## Appendix: Desorption and expulsion rates from the composition of InSbBi

### Model

Let $G$ be the growth rate in group-V layers per second, $J$ the adsorbed Bi flux per group-V surface site, $q<1$ the Bi coverage and $x$ the Bi fraction of group-V sites in the last buried layer. Surface Bi is buried at rate $Gq$ and desorbs at rate $dq$. Bi in the last buried layer returns to the surface at rate $ex$; deeper Bi is immobile, so $x$ is also the film composition. In the steady state

$$J+ex=(G+d)q,\qquad Gq=(G+e)x .$$

Eliminating $q=(G+e)x/G$ gives

$$x=\frac{JG}{G^2+d(G+e)},\qquad \frac Jx=G+d+\frac bG,\qquad b=de .$$

Since $G+b/G\ge2\sqrt b$, with equality at $G=\sqrt b$, the composition peaks at

$$G_*=\sqrt{de},\qquad x_*=\frac{J}{d+2\sqrt{de}} .$$

### Problem

The following InSbBi data are made for the exercise. All films were grown at the same temperature with $J=$ 0.02 s⁻¹.

| $G$ (s⁻¹) | $x$ (%) |
|---|---|
| 0.06 | 1.64 |
| 0.12 | 2.08 |
| 0.30 | 2.15 |
| 0.60 | 1.70 |

Each $x$ has an independent standard error $\sigma_x=$ 0.02 percentage points. The flux has a relative standard error $\rho=$ 2 %, common to all films and independent of the errors in $x$. The growth rates are taken as exact. Find $d$, $e$, $G_*$ and $x_*$ with their standard errors.

### Solution

Define $v_i=J/x_i$ and $y_i=v_i-G_i$. The model is then a straight line, $y_i=d+b/G_i$: the intercept gives $d$ and the slope gives $b$. To first order, $\delta y_i=-J\,\delta x_i/x_i^2$, hence $\sigma_i=J\sigma_x/x_i^2$.

Let $A$ have rows $(1,\,1/G_i)$ and let $W=\mathrm{diag}(1/\sigma_i^2)$. Minimising $\chi^2=\sum_i(y_i-d-b/G_i)^2/\sigma_i^2$ at fixed weights yields

$$\begin{pmatrix}d\\ b\end{pmatrix}=CA^{T}Wy,\qquad C=(A^{T}WA)^{-1}.$$

Here $C$ is the covariance matrix of $(d,b)$ due to the errors in $x$.

A change in $J$ multiplies all weights by one factor, which cancels in $CA^TW$. The flux therefore acts through $y$ alone:

$$J\frac{\partial}{\partial J}\begin{pmatrix}d\\ b\end{pmatrix}=g=CA^{T}Wv .$$

For any quantity $f(J,d,b)$ with gradient $\nabla f=(\partial f/\partial d,\ \partial f/\partial b)^T$, the two independent contributions add:

$$\sigma_f^2=\nabla f^{T}C\,\nabla f+\rho^2\left(J\frac{\partial f}{\partial J}+\nabla f^{T}g\right)^2 .$$

The gradients needed are

- $d$: $(1,\,0)$
- $e=b/d$: $(-b/d^2,\,1/d)$
- $G_*=\sqrt b$: $(0,\,1/(2\sqrt b))$
- $x_*$: $-(x_*^2/J)\,(1,\,1/\sqrt b)$, with $J\,\partial x_*/\partial J=x_*$

The fit gives $b=$ 0.0396 s⁻² and the following results.

| Quantity | Value | Standard error |
|---|---|---|
| $d$ (s⁻¹) | 0.504 | 0.021 |
| $e$ (s⁻¹) | 0.0786 | 0.0044 |
| $G_*$ (s⁻¹) | 0.1991 | 0.0029 |
| $x_*$ (%) | 2.216 | 0.015 |

The minimum is $\chi^2=$ 1.4, below the value $4-2=2$ expected to first order from the composition errors alone, for four data and two parameters.

The plot below shows the four compositions and the fitted $x(G)$ at $J=$ 0.02 s⁻¹, with the growth rate on a logarithmic axis. The curve passes close to every point, and its maximum at $G_*$ lies between the second and third films.

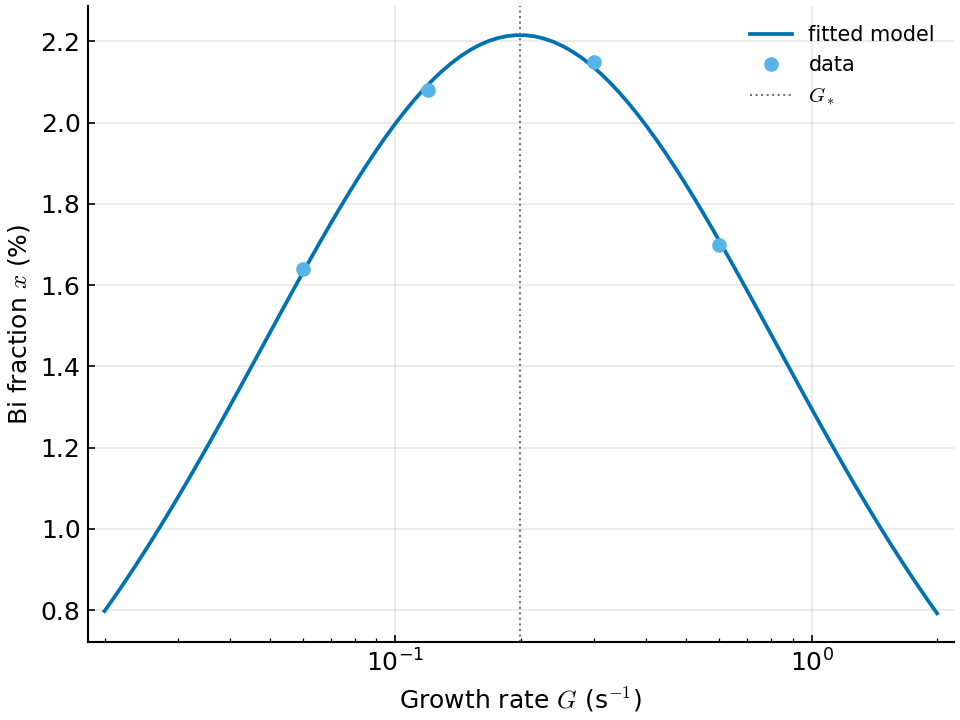

Expulsion is weak in the sense $e<d$, which places the optimum between the two rates, $e<G_*<d$. The coverage obeys $q=J(G+e)/[G^2+d(G+e)]<J/d$. The fitted $J/d=$ 0.040 thus satisfies $q<1$ at every growth rate.

The flux error contributes more to $\sigma_d$ than the composition errors do; for $G_*$ the order is reversed.